# How the Stillinger–Weber angular energy responds to changes at one site

**Lecturer:** Take one atom of a model tetrahedral semiconductor. Its $Z$ neighbours sit at distances $r_j$ along unit vectors $\mathbf n_j$, with $\cos\theta_{jk}=\mathbf n_j\cdot\mathbf n_k$. We give it the Stillinger–Weber three-body energy

$$E=K\sum_{j<k}g_jg_k\,(\cos\theta_{jk}+c)^2, \tag{1}$$

with $K>0$, $g_j=g(r_j)$, and $c=1/3$ until we change it. The radial weight is

$$g(r)=\exp\left(\frac{\gamma}{r-r_c}-\frac{\gamma}{r_0-r_c}\right)$$

for $r<r_c$ and zero beyond, so it falls with distance and $g(r_0)=1$. The assumed model parameters are $K$ = 1.5 eV, $r_0$ = 0.235 nm, $r_c$ = 0.38 nm and $\gamma$ = 0.25 nm. Every energy below is this model's $E$ for one site at prescribed positions; pair terms and terms centred on other atoms are not part of it. Our question is how $E$ responds when we change the neighbours or the preferred angle.

**Student:** There are $Z(Z-1)/2$ angles. How can I predict a sign without going through them all?

## The separable form

**Lecturer:** Expand the angular factor in Legendre polynomials. Since $x^2=\tfrac13+\tfrac23P_2(x)$,

$$(x+c)^2=\sum_{l=0}^{2}C_lP_l(x),\qquad C_0=c^2+\tfrac13,\quad C_1=2c,\quad C_2=\tfrac23 .$$

For spherical harmonics orthonormal on the unit sphere, the addition theorem reads

$$P_l(\mathbf n_j\cdot\mathbf n_k)=\frac{4\pi}{2l+1}\sum_{m=-l}^{l}Y_{lm}(\mathbf n_j)\,Y_{lm}^*(\mathbf n_k).$$

The weight of a pair is a product $g_jg_k$, so the sum over all $j$ and $k$ factorises. We then subtract the terms $j=k$, for which $P_l(1)=1$:

$$\sum_{j\ne k}g_jg_kP_l(\cos\theta_{jk})=S_l-D,$$

$$S_l=\frac{4\pi}{2l+1}\sum_m\Big|\sum_jg_jY_{lm}(\mathbf n_j)\Big|^2,\qquad D=\sum_jg_j^2 .$$

The sum over $j\ne k$ counts each pair twice. Hence we get the Biswas–Hamann separable form

$$E=\frac K2\sum_{l=0}^{2}C_l\,(S_l-D), \tag{2}$$

which for $c=1/3$ is

$$E=K\left[\tfrac29\,(S_0-4D)+\tfrac13\,(S_1+S_2)\right]. \tag{3}$$

**Student:** You have replaced six angles by $1+3+5$ moments and $D$, each a sum over four neighbours. Where is the gain?

**Lecturer:** The count of terms is now $10Z$, linear in $Z$, and it drops below $Z(Z-1)/2$ for $Z>21$. At small $Z$ the gain is that $S_l\ge0$ and that symmetry decides which $S_l$ survive. Inserting $P_0=1$, $P_1=x$ and $P_2=\tfrac32(x^2-\tfrac13)$ in the full double sum gives

$$S_0=\Big(\sum_jg_j\Big)^2,\qquad S_1=|\mathbf p|^2,\qquad S_2=\tfrac32\operatorname{tr}Q^2,$$

$$\mathbf p=\sum_jg_j\mathbf n_j,\qquad Q=\sum_jg_j\left(\mathbf n_j\mathbf n_j^{\mathsf T}-\tfrac13\mathbb 1\right).$$

A rotation that maps the neighbour shell onto itself leaves $\mathbf p$ and $Q$ unchanged. Twofold axes along $x$, $y$ and $z$ remove $\mathbf p$ and the off-diagonal part of $Q$. A threefold axis along $[111]$ makes the diagonal elements equal, and they vanish because $Q$ is traceless. The regular tetrahedron, octahedron and cube have all these axes, so for them $S_1=S_2=0$.

Our reference is the tetrahedron with bonds of length $r_0$ along $[111]$, $[1\bar1\bar1]$, $[\bar11\bar1]$ and $[\bar1\bar11]$. It has $S_0=16$ and $D=4$, hence $E=0$.

## First change: more neighbours, then shorter bonds

**Student:** Go to an octahedron or a cube. If $l=1$ and $l=2$ still vanish, what is left to register the wrong angles?

**Lecturer:** The balance between $S_0$ and $4D$. With equal weights, $S_0$ grows as $Z^2$ and $D$ as $Z$. They balance at $Z=4$, so a larger shell has positive energy. With $S_0=Z^2g^2$ and $D=Zg^2$,

$$E=\tfrac29\,K\,Z(Z-4)\,g^2. \tag{4}$$

At $r_0$ the octahedron has $\tfrac{8}{3}K$ = 4 eV and the cube $\tfrac{64}{9}K$ = 10.7 eV. You can check the octahedron against (1): twelve right angles contribute $\tfrac19K$ each and three opposite pairs $\tfrac49K$ each.

**Student:** Now shorten every bond by 1 %. No angle changes. Why should an angular energy respond?

**Lecturer:** Because the weights rise. The tetrahedron stays at zero, while the other two energies scale as $g^2$. Define

$$\kappa=-\left.\frac{d\ln g}{d\ln r}\right|_{r_0}=\frac{\gamma r_0}{(r_c-r_0)^2},$$

which is 2.79 here. A fractional shortening $s$ raises them by the fraction $2\kappa s$ to first order, so I predict 5.59 %. Evaluating $g^2$ at the new length gives 5.65 %.

## Second change: one bond stretched

**Student:** Return to the tetrahedron and stretch one bond along its own direction. The twofold axes are lost, so $S_1$ and $S_2$ become positive. Doesn't the energy have to rise?

**Lecturer:** Look at the first bracket of (3) as well. For four neighbours the Cauchy–Schwarz inequality gives $S_0\le4D$, with equality when the weights are equal. Unequal weights make that bracket negative. I predict complete cancellation, because every cosine in (1) is still $-1/3$.

To calculate, let the stretched bond have direction $\mathbf n$ and weight $w$. The complete tetrahedron contributes nothing to $\mathbf p$ or $Q$, so

$$\mathbf p=(w-1)\,\mathbf n,\qquad Q=(w-1)\left(\mathbf n\mathbf n^{\mathsf T}-\tfrac13\mathbb 1\right),$$

and $S_1=S_2=(1-w)^2$. Also

$$S_0-4D=(3+w)^2-4(3+w^2)=-3(1-w)^2 .$$

The two parts of (3) are therefore $-\tfrac23K(1-w)^2$ and $+\tfrac23K(1-w)^2$. A stretch of 10 % gives $w$ = 0.716, and each part has magnitude 80.4 meV. Their sum is zero for any $w$, including $w=0$: removing a neighbour without moving the others costs no three-body energy at this site.

## Third change: a fifth neighbour

**Student:** Then add an atom to the tetrahedron, in direction $\mathbf a$ with weight $w$. Shouldn't it be cheapest opposite a bond, far from the other four?

**Lecturer:** The direction can enter (3) through the cross terms between the newcomer's moments and those of the old shell. The old shell has $\mathbf p=0$ and $Q=0$, so these cross terms vanish. I predict an increase, since (1) gains four non-negative terms, and the same increase in every direction.

Now $S_1=S_2=w^2$, $S_0=(4+w)^2$ and $D=4+w^2$. The terms in $w^2$ cancel:

$$E=K\left[\tfrac29\,(8w-3w^2)+\tfrac23w^2\right]=\tfrac{16}{9}Kw. \tag{5}$$

At a distance of 0.30 nm, $w$ = 0.246 and (5) gives 0.657 eV. Direct summation of (1) gives 0.657 eV opposite a bond and 0.657 eV along $[001]$.

**Student:** A tetrahedron isn't a sphere. Where has its shape gone?

**Lecturer:** Into higher $l$, starting at $l=3$. For our four bonds,

$$\sum_j\mathbf a\cdot\mathbf n_j=0,\qquad\sum_j(\mathbf a\cdot\mathbf n_j)^3=\frac{8}{\sqrt3}\,a_xa_ya_z .$$

If we added a term $C_3P_3(x)$ to the angular factor, with $P_3=\tfrac12(5x^3-3x)$, the cost of inserting the atom would gain

$$KwC_3\sum_jP_3(\mathbf a\cdot\mathbf n_j)=\frac{20}{\sqrt3}\,KwC_3\,a_xa_ya_z .$$

For $C_3>0$ this is lowest opposite a bond, where it equals $-\tfrac{20}{9}KwC_3$. Such a term thus gives the direction you expected; the quadratic in (1) has $C_3=0$.

## Fourth change: tetragonal strain

**Student:** Scale $z$ by $1+\varepsilon$, and $x$ and $y$ by $1-\varepsilon/2$. Can the negative bracket cancel the cost again?

**Lecturer:** No. The four bonds stay equal in length, so $S_0=4D$. The three twofold axes survive, so $\mathbf p=0$. The threefold axes are lost, which allows a diagonal $Q$ of first order in $\varepsilon$. The whole response is $KS_2/3$: positive for either sign of a small strain, and of order $K\varepsilon^2$.

The new bond length is $r_0\sqrt{1+\varepsilon^2/2}$, and each bond has

$$q\equiv n_z^2-\tfrac13=\frac{\varepsilon(4+\varepsilon)}{3(2+\varepsilon^2)} .$$

The $x$ and $y$ directions are equivalent, so $Q=4g\,\mathrm{diag}(-q/2,-q/2,q)$ and $S_2=36g^2q^2$. Since $g=1+O(\varepsilon^2)$,

$$E=12Kg^2q^2=\tfrac{16}{3}K\varepsilon^2\left[1+\tfrac12\varepsilon+O(\varepsilon^2)\right]. \tag{6}$$

For $|\varepsilon|$ = 2 % the leading term predicts 3.20 meV, and the next term says that elongation along $z$ costs more than compression. The unexpanded expression gives 3.23 meV for elongation and 3.17 meV for compression.

## Fifth change: the central atom moved

**Student:** Hold the four neighbours fixed and move the central atom by $u$ along $z$. Now lengths and angles both change at first order. Doesn't the answer depend on $\kappa$?

**Lecturer:** Not at leading order. Put $t=u/r_0$. Each bracket in (1) vanishes at $t=0$, so its square is of order $t^2$, and the change of the weights cannot enter before order $t^3$. To order $t^2$ we may set every $g_j=1$, which makes $S_0=4D$. The twofold axes along $x$ and $y$ are lost, so $p_z$ and $Q_{xy}$ are allowed. I predict a positive energy of order $Kt^2$, drawn from both $l=1$ and $l=2$.

To first order the directions change by

$$\delta\mathbf n_j=-t\,(\mathbf e_z-n_{jz}\mathbf n_j),$$

where $\mathbf e_z$ is the unit vector along $z$. The reference tetrahedron has $\sum_j\mathbf n_j=0$ and $\sum_j\mathbf n_j\mathbf n_j^{\mathsf T}=\tfrac43\mathbb 1$. Its third moment is $\sum_jn_{jx}n_{jy}n_{jz}=4/(3\sqrt3)$, and the third moments with a repeated index vanish. These sums give

$$p_z=-\tfrac83\,t,\qquad Q_{xy}=Q_{yx}=\frac{8t}{3\sqrt3},$$

with the other components zero at this order. With the weights frozen, the two channels contribute equally, $S_1=S_2=\tfrac{64}{9}t^2$, and to second order

$$E=\frac{128}{27}\,K\,\frac{u^2}{r_0^2}. \tag{7}$$

The force is restoring, with stiffness $d^2E/du^2$ = 258 eV/nm². For $u$ = 0.005 nm, (7) predicts 3.219 meV. Summing (1) with the displaced directions and the changed weights gives 3.222 meV, which agrees to within one per cent.

## Sixth change: a wider preferred angle

**Student:** Change the potential itself. Raising $c$ from $1/3$ to $2/5$ opens the preferred angle, $\arccos(-c)$, from 109.5° to 113.6°. That relieves the opposite pairs of the octahedron. Does its energy fall?

**Lecturer:** It rises. Take a tetrahedron, octahedron or cube with bonds of length $r_0$. Since $\sum_lC_l=(1+c)^2$, equation (2) becomes

$$E=\frac K2\left[Z^2\left(c^2+\tfrac13\right)-Z(1+c)^2\right].$$

At $c=1/3$ the coefficient of $Z^2$ grows with $c$ at the rate $2/3$, and that of the subtracted $Z$ at the rate $8/3$. The slope is therefore zero at $Z=4$ and positive for the larger shells. Putting $c=\tfrac13+\delta$ gives

$$\Delta E=K\left[\tfrac13Z(Z-4)\,\delta+\tfrac12Z(Z-1)\,\delta^2\right]. \tag{8}$$

For the octahedron the slope of $E/K$ with respect to $c$ is $4$. In (1), your three opposite pairs contribute $-4$ to it, but the twelve right angles contribute $+8$.

The plot below shows the change in energy from its value at $c=1/3$ as $c$ varies, with $K$ = 1.5 eV and all bonds of length $r_0$. As $c$ rises, the octahedron's opposite pairs do lose energy, but its right angles gain more, so the total climbs. The tetrahedron has its minimum at $c=1/3$ and rises only quadratically on either side.

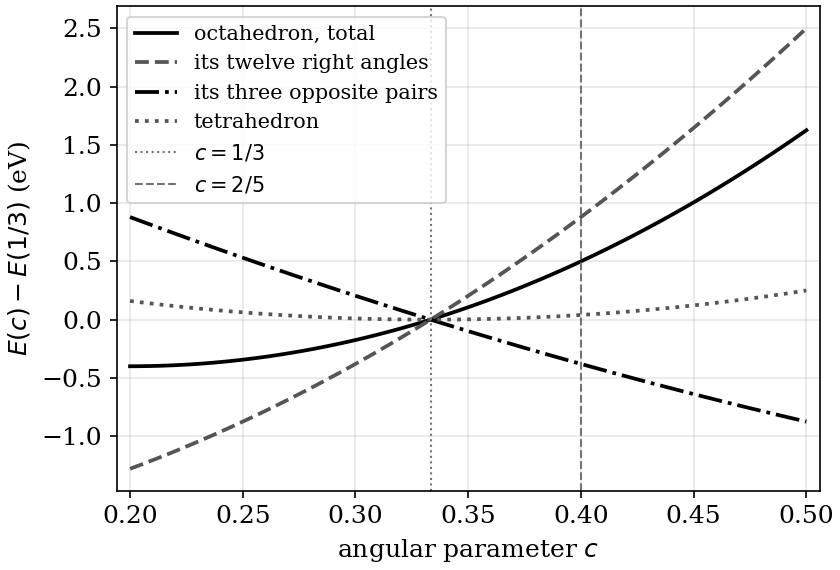

With $\delta=1/15$, the slope predicts a rise of 0.400 eV, and the quadratic term brings it to 0.500 eV. The tetrahedron, which has no linear term, rises by $6\delta^2K$ = 0.0400 eV.

**Student:** So the tetrahedron no longer has the preferred angle, and yet it gains on the octahedron?

**Lecturer:** Yes. The three-body energy of the octahedral site above the tetrahedral one changes by $K(4\delta+9\delta^2)$, which is positive for $\delta>0$. In this model it grows from 4 eV to 4.46 eV.